\section*{Native oxide on HF-cleaned Si(100): response of the one-week thickness}

\subsection*{Setting and question}

An HF-cleaned Si(100) wafer lies in humid room air for one week, $t=$ 604800~s. Let $x$ be the oxide thickness and $x_0\ge 0$ its value at $t=0$. Premise of the model: growth slows exponentially with thickness,
\begin{equation}
\frac{dx}{dt}=v_0\,e^{-x/b},
\label{eq:rate}
\end{equation}
with $v_0>0$ and $b>0$ constant during the exposure. Here $v_0$ is the rate extrapolated to $x=0$, and $b$ is the thickness over which the rate falls by a factor $e$.

Assumed parameters: $v_0=$ 0.0002~nm/s, $b=$ 0.1~nm, $x_0=$ 0.2~nm. All thicknesses below are results of this model.

\textbf{Question.} One condition is changed at a time; the others keep their values. What are the sign and size of the change $\Delta x$ in final thickness?
\begin{itemize}
\item[(a)] The exposure lasts ten weeks instead of one.
\item[(b)] The air is drier. Assumption: this halves $v_0$ and leaves $b$ and $x_0$ unchanged.
\item[(c)] Cleaning leaves more oxide: $x_0$ rises by $\delta=$ 0.1~nm.
\item[(d)] The decay length rises from $b=$ 0.1~nm to $b'=$ 0.11~nm.
\end{itemize}

\subsection*{The growth law}

Separate the variables in \eqref{eq:rate}. The time needed to reach thickness $x$ is
\begin{equation}
t=\frac{1}{v_0}\int_{x_0}^{x}e^{y/b}\,dy
=\frac{b}{v_0}\left(e^{x/b}-e^{x_0/b}\right).
\label{eq:time}
\end{equation}
Solve for $x$:
\begin{equation}
x=x_0+b\ln(1+s),\qquad
s=\frac{v_0t}{b}\,e^{-x_0/b}.
\label{eq:law}
\end{equation}
The number $s$ is the exposure time in units of
\begin{equation}
\tau=\frac{b}{v_0}\,e^{x_0/b}.
\end{equation}
For the reference wafer $\tau=$ 3690~s and $s=$ 164. The thickness after one week is $x=$ 0.710~nm.

\subsection*{Prediction by reasoning}

\textbf{(a) Longer exposure: thicker.} The rate is positive at every thickness, so more time gives more oxide. For $s\gg1$, \eqref{eq:law} becomes $x\simeq x_0+b\ln s$, and a factor ten in time adds $b\ln10$. At finite $s$ the gain is smaller, because $(1+10s)/(1+s)<10$. Prediction: positive, below $b\ln 10=$ 0.230~nm.

\textbf{(b) Drier air: thinner.} In \eqref{eq:law}, $v_0$ and $t$ enter through their product. Halving $v_0$ therefore has the same effect as halving the exposure time. Since $(1+s)/(1+s/2)<2$, the loss is less than $b\ln2$. Prediction: negative, with magnitude below 0.0693~nm.

\textbf{(c) More initial oxide: thicker, by less than $\delta$.} Start the integral in \eqref{eq:time} at a larger $x_0$. A given final thickness is then reached sooner, so the final thickness at fixed $t$ is larger. But the thicker of two films grows more slowly, so their initial gap shrinks. Prediction: $0<\Delta x<\delta$.

\textbf{(d) Larger decay length: thicker.} For every $y>0$, a larger $b$ makes $e^{y/b}$ smaller. By \eqref{eq:time} each thickness above $x_0$ is reached sooner, so $\Delta x>0$. For the size, differentiate \eqref{eq:law} at fixed $v_0$, $t$ and $x_0$:
\begin{equation}
\frac{\partial x}{\partial b}=\ln(1+s)+\left(\frac{x_0}{b}-1\right)\frac{s}{1+s}.
\label{eq:slope}
\end{equation}
The first term comes from the factor $b$ before the logarithm, the second from the dependence of $s$ on $b$. Multiplying the slope by $b'-b$ gives the linear estimate 0.0610~nm.

\subsection*{Calculation}

Subtract the reference thickness from the changed one, without linearising.

\textbf{(a)} Replace $s$ by $10s$:
\begin{equation}
\Delta x_a=b\ln\frac{1+10s}{1+s}
=b\ln10-b\ln\left(1+\frac{9}{1+10s}\right).
\end{equation}
The last term is the shortfall from the long-time value. It equals 5.48 × 10⁻⁴~nm here and tends to zero as $s\to\infty$.

\textbf{(b)} Replace $s$ by $s/2$:
\begin{equation}
\Delta x_b=-b\ln\frac{1+s}{1+s/2}.
\end{equation}

\textbf{(c)} Write \eqref{eq:law} as $x=b\ln\left(e^{x_0/b}+v_0t/b\right)$ and raise $x_0$ by $\delta$:
\begin{equation}
\Delta x_c=b\ln\left(1+\frac{e^{\delta/b}-1}{1+s}\right).
\end{equation}
At $t=0$, where $s=0$, this returns $\Delta x_c=\delta$. As $s$ grows, it falls towards zero: the film loses the memory of its initial thickness.

\textbf{(d)} Both the prefactor and $s$ change:
\begin{equation}
\Delta x_d=b'\ln(1+s')-b\ln(1+s),\qquad
s'=\frac{v_0t}{b'}\,e^{-x_0/b'}.
\end{equation}
With $s'=$ 178, the result can be compared with the linear estimate from \eqref{eq:slope}.

\begin{center}
\begin{tabular}{llll}
\hline
Change & Sign & $|\Delta x|$ (nm) & Final $x$ (nm)\\
\hline
(a) ten weeks & $+$ & 0.230 & 0.940\\
(b) $v_0$ halved & $-$ & 0.0687 & 0.642\\
(c) $x_0$ raised by $\delta$ & $+$ & 0.00104 & 0.711\\
(d) $b$ raised to $b'$ & $+$ & 0.0605 & 0.771\\
\hline
\end{tabular}
\end{center}

All four signs agree with the reasoning, and (a), (b) and (c) lie within their predicted bounds.

Exposure time $t$ is varied on a logarithmic axis in the figure, which shows the thickness $x$ from \eqref{eq:law} for the reference wafer, with $v_0=$ 0.0002~nm/s, $b=$ 0.1~nm and $x_0=$ 0.2~nm held fixed, and for changes (b), (c) and (d), each made alone. Change (a) is the rise of the reference curve between the two marked times. At long times the curve for halved $v_0$ runs below the reference at a nearly constant distance, the one for raised $x_0$ merges with the reference, and the one for raised $b$ pulls away from it.

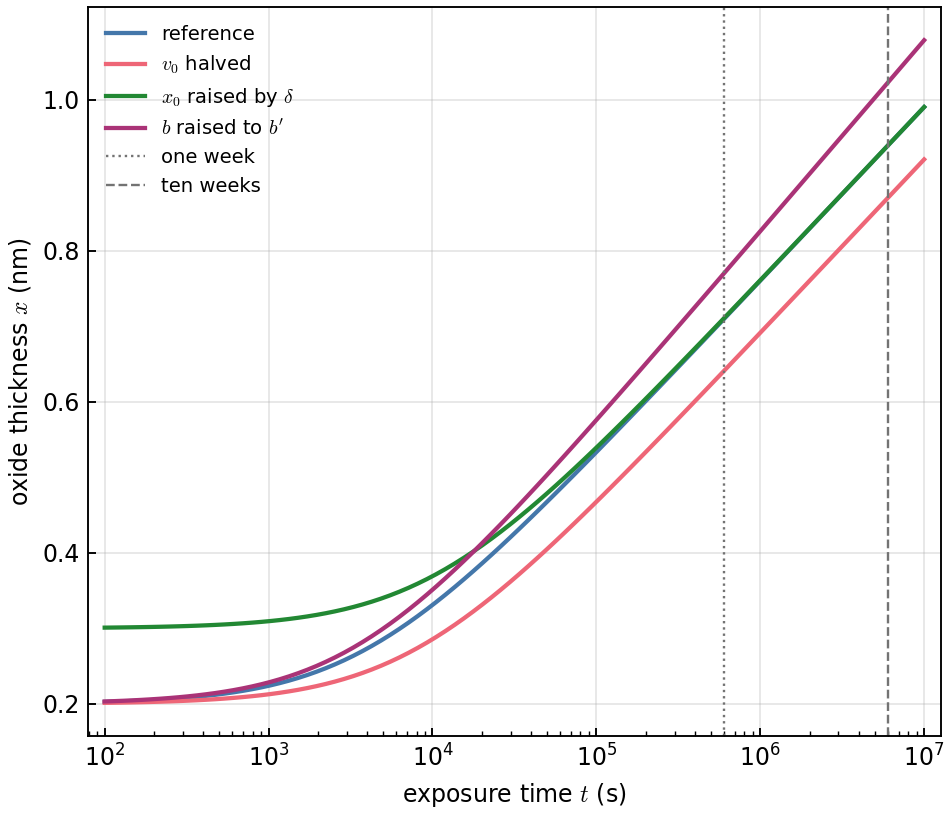

\subsection*{Reading the responses}

\textbf{Thickness and growth can respond oppositely.} In (c) the final thickness rises, but the oxide added during the week is $x-x_0$. Its change is $\Delta x_c-\delta$, a decrease of 0.0990~nm. Of the extra initial oxide, 1.04\% survives as extra final thickness.

\textbf{Lost rate can be repaid in time.} In (b) the product $v_0t$ has halved. Two weeks in the drier air restore it, and with it the reference thickness.

\textbf{Equal fractional changes have unequal effects.} Change (d) raises $b$ by 10\%. Raise $v_0$ by the same fraction instead, with $b$ at its reference value. Then $s$ becomes $(b'/b)s$, and
\begin{equation}
\Delta x_v=b\ln\frac{1+(b'/b)s}{1+s}.
\end{equation}
This gives 0.00948~nm. The response to $b$ is larger by a factor 6.38. The rate prefactor acts inside the logarithm; the decay length also multiplies it.

\textbf{Result.} For constant $v_0$ and $b$ in \eqref{eq:rate}, the thickness follows \eqref{eq:law}, and the gain per decade of time approaches $b\ln10$ from below.